Bonding, lone-pair and antibonding bands of a chalcogen chain

Premises and conventions

A chain of atoms n = 1, …, N is closed periodically, so that n + N is identified with n. The unit vector bₙ points along the bond from atom n to atom n+1, and bₙ₊N = bₙ. All bonds have the same length. The bond angle θ, with 0 < θ < π, is the angle at atom n between the directions to its two neighbours, which are bₙ and −bₙ₋₁. Hence

bₙ₋₁ · bₙ = −cos θ ≡ κ,  |κ| < 1.  (1)

Each atom carries three orthonormal p orbitals. For a real vector v = (v₁, v₂, v₃), write

|n, v⟩ = v₁|n, x⟩ + v₂|n, y⟩ + v₃|n, z⟩,  ⟨n, v|n′, w⟩ = δₙₙ′ v · w.

For a unit vector v, this is the p orbital whose positive lobe points along v.

The p orbitals have energy Eₚ. The one coupling kept is the pp-σ coupling V between bonded neighbours. The pp-π coupling, the coupling between more distant atoms and between chains, the mixing with s orbitals and the spin-orbit coupling are set to zero. Each atom supplies four p electrons.

The sign of V refers to two orbitals that both point along bₙ:

⟨n, bₙ|H|n+1, bₙ⟩ = V > 0.

The positive lobe of the first orbital then faces the negative lobe of the second. The Hamiltonian is

H = Eₚ + V Σₙ ( |n+1, bₙ⟩⟨n, bₙ| + |n, bₙ⟩⟨n+1, bₙ| ).  (2)

The lone-pair band

Since sin θ ≠ 0, the two bonds at atom n span a plane, and its unit normal is

lₙ = (bₙ₋₁ × bₙ)/sin θ.

The two terms of (2) that act on an orbital of atom n project it on bₙ and on bₙ₋₁. Both projections of lₙ vanish, so

H|n, lₙ⟩ = Eₚ|n, lₙ⟩.

There is one such orbital per atom. Any combination of them has the energy Eₚ, and they form a flat band, the lone-pair band.

The two σ bands

The remaining orbitals of atom n lie in the plane of its bonds and are spanned by |n, bₙ⟩ and |n, bₙ₋₁⟩. Acting with (2) and using (1) gives

(H − Eₚ)|n, bₙ⟩ = V( |n+1, bₙ⟩ + κ|n−1, bₙ₋₁⟩ ),
(H − Eₚ)|n, bₙ₋₁⟩ = V( κ|n+1, bₙ⟩ + |n−1, bₙ₋₁⟩ ).  (3)

On the right, |n+1, bₙ⟩ is an orbital along the bond that arrives at atom n+1, and |n−1, bₙ₋₁⟩ is an orbital along the bond that leaves atom n−1. The set is therefore closed under H. Form the phased sums

A(q) = Σₙ exp(iqn)|n, bₙ⟩,  B(q) = Σₙ exp(iqn)|n, bₙ₋₁⟩,

with q = 2πj/N and j = 0, …, N−1. Shifting the summation index gives

Σₙ exp(iqn)|n+1, bₙ⟩ = exp(−iq) B(q),
Σₙ exp(iqn)|n−1, bₙ₋₁⟩ = exp(iq) A(q).

Multiplying (3) by exp(iqn) and summing over n yields

(H − Eₚ)A = V( κ exp(iq) A + exp(−iq) B ),
(H − Eₚ)B = V( exp(iq) A + κ exp(−iq) B ).  (4)

The sums A and B are not orthogonal: ⟨A|A⟩ = ⟨B|B⟩ = N and ⟨A|B⟩ = Nκ. Their Gram determinant N²(1 − κ²) is positive, so they are linearly independent, and coefficients of A and B may be compared separately. Sums with different q are orthogonal, because Σₙ exp[i(q′ − q)n] = 0 for q′ ≠ q. Each of the N values of q thus gives two independent states. Together with the N lone-pair orbitals they exhaust the p orbitals, of which there are three per atom.

Insert ψ = αA + βB and E = Eₚ + Vy into Hψ = Eψ. Comparing coefficients gives

κ exp(iq) α + exp(iq) β = yα,
exp(−iq) α + κ exp(−iq) β = yβ.

A nonzero solution requires

[κ exp(iq) − y][κ exp(−iq) − y] − 1 = 0,

which multiplies out to

y² − 2κy cos q − (1 − κ²) = 0.  (5)

The roots are

y = κ cos q ± √(κ² cos² q + 1 − κ²) = κ cos q ± √(1 − κ² sin² q).

With κ = −cos θ, the σ bands are

E±(q) = Eₚ − V cos θ cos q ± V √(1 − cos² θ sin² q).  (6)

Bonding and antibonding character

By (5), the product of the two roots is −(1 − κ²) = −sin² θ, which is negative. One band therefore lies below Eₚ and the other above it at every q.

Let a normalised state have the vector amplitude vₙ on atom n, so that its component along the bond is bₙ · vₙ. Its energy from (2) is

E − Eₚ = V Σₙ 2 Re[ (bₙ · vₙ)* (bₙ · vₙ₊₁) ].

In the lower band this sum is negative. Summed over the bonds, the amplitudes along bₙ at the two ends have opposite sign, which means that lobes of equal sign face each other. The lower band is bonding. In the upper band the sum is positive, lobes of opposite sign face each other, and the band is antibonding.

At θ = π/2 equation (6) reduces to E± = Eₚ ± V, without dispersion. The two bond orbitals of an atom are then orthogonal, and (3) couples the orbitals in separate pairs, one pair for each bond. The dispersion at other angles comes from the overlap κ of the two bond orbitals on the same atom.

The screw phase and the wave vector

Now let the chain be a helix with three atoms per turn and period c along its axis, and let N be a multiple of 3. The screw operation S moves atom n to atom n+1 and turns all vectors by 2π/3 about the axis. This rotation, called R, takes bₙ to bₙ₊₁. Therefore

S A(q) = Σₙ exp(iqn)|n+1, bₙ₊₁⟩ = exp(−iq) A(q),

and likewise S B(q) = exp(−iq) B(q). A rotation preserves vector products, so R also takes lₙ to lₙ₊₁, and the sum L(q) = Σₙ exp(iqn)|n, lₙ⟩ obeys the same relation.

Three screw operations amount to a full turn and a translation by c. Without spin-orbit coupling the full turn leaves the orbital state unchanged. With the convention that a translation by c multiplies a Bloch state of wave vector k by exp(−ikc), it follows that exp(−3iq) = exp(−ikc), or

q = (kc + 2πm)/3,  m = 0, 1, 2.  (7)

For each k there are three bonding, three lone-pair and three antibonding states, as required by nine p orbitals per cell.

Band edges and gap

Let N → ∞, so that q becomes continuous. Set x = κ cos q, which runs from −|κ| to |κ|. Since 1 − κ² sin² q = 1 − κ² + x², the bands become

y±(x) = x ± √(1 − κ² + x²),
dy±/dx = 1 ± x/√(1 − κ² + x²).

The root exceeds |x| because κ² < 1, so both derivatives are positive. Each band takes its extreme values at the ends of the range of x, where the root equals 1:

bonding band: from Eₚ − V(1 + |κ|) to Eₚ − V(1 − |κ|),
lone-pair band: at Eₚ,
antibonding band: from Eₚ + V(1 − |κ|) to Eₚ + V(1 + |κ|).

Each band has one orbital state per atom and holds two electrons per atom when both spins are counted. The four p electrons fill the bonding and lone-pair bands and leave the antibonding band empty. The gap thus lies between the lone-pair band and the lower edge of the antibonding band:

E_gap = V(1 − |cos θ|).  (8)

The edges of the two σ bands are twice this distance apart.

For θ > π/2, κ is positive and the smallest x belongs to q = π. By (7), this is kc = π with m = 1, so the lower edge of the antibonding band lies at the zone boundary. The upper edge of the bonding band lies at q = 0, that is, at k = 0 with m = 0. In this range of angles E_gap = V(1 + cos θ), and opening the bond angle at fixed V lowers the gap.

Independence of the dihedral angle

The dihedral angle φ between successive bond planes is defined by

cos φ = (bₙ₋₁ × bₙ) · (bₙ × bₙ₊₁)/sin² θ,

so φ = 0 is the cis and φ = π the trans arrangement. Steps (3) to (6) used scalar products of bonds that meet at one atom, and no product such as bₙ₋₁ · bₙ₊₁. The energies as functions of q, and with them the gap (8), are therefore the same for every periodic sequence of dihedral angles with the same θ and V. The dihedral angle enters through the symmetry that relates q to k. A planar zigzag chain has two atoms per period, and (7) is replaced there by q = (kc + 2πm)/2 with m = 0, 1, while the edges and the gap stay the same.

In the threefold helix φ is fixed by θ. A turn by 2π/3 and a turn by 4π/3 have the same cosine, so bₙ₋₁ · bₙ₊₁ = bₙ₋₁ · bₙ = κ. The identity (a × b) · (b × d) = (a · b)(b · d) − (a · d)(b · b) then gives

cos φ = (κ² − κ)/(1 − κ²) = −κ/(1 + κ).  (9)

Numerical illustration: a trigonal selenium chain

Take a threefold helix with the bond angle θ = 103° of the trigonal selenium setting and an assumed coupling V = 2.5 eV. Then κ = −cos θ = 0.225, and (9) gives a dihedral angle of 100.6°.

Measured from Eₚ, the bonding band extends from −3.06 eV to −1.94 eV. The lone-pair band lies at zero, and the antibonding band extends from 1.94 eV to 3.06 eV. The gap of the model chain is

E_gap = V(1 − |cos θ|) = 1.94 eV,

between the filled lone-pair band and the antibonding edge at kc = π. A planar zigzag chain with the same θ and V has the same gap.

The plot below shows the three bands against q, from q = 0 to q = π, for θ = 103° and V = 2.5 eV. Both σ bands fall as q increases, while the lone-pair band is flat. The bonding band comes closest to the lone-pair band at q = 0 and the antibonding band at q = π, where the gap is read off.

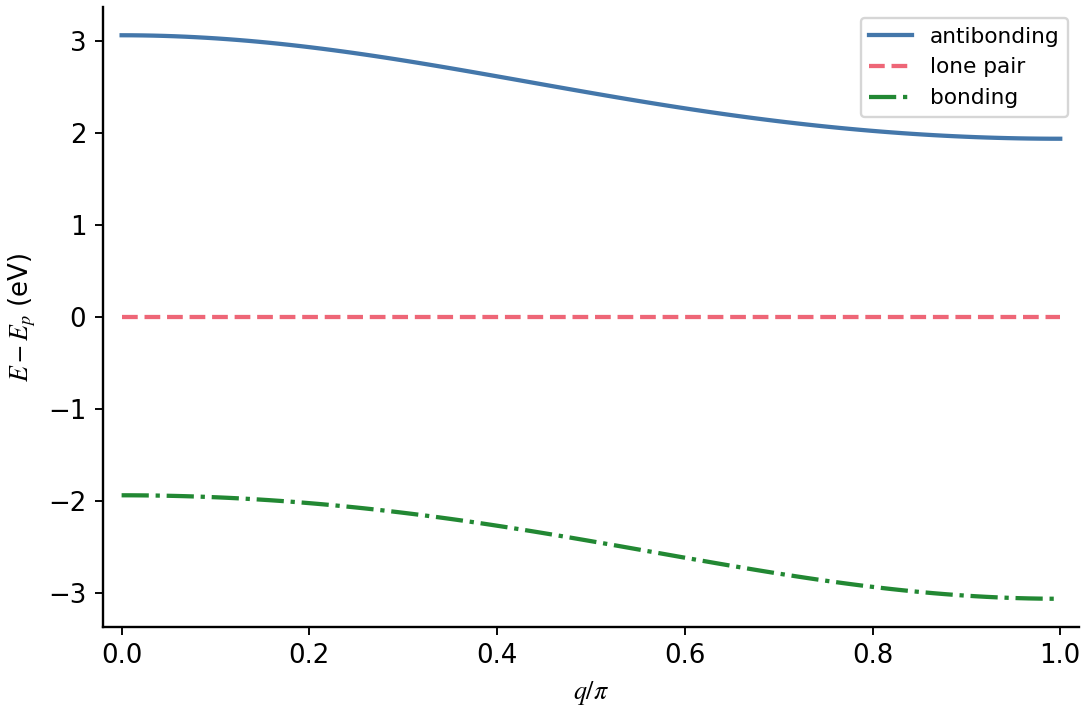

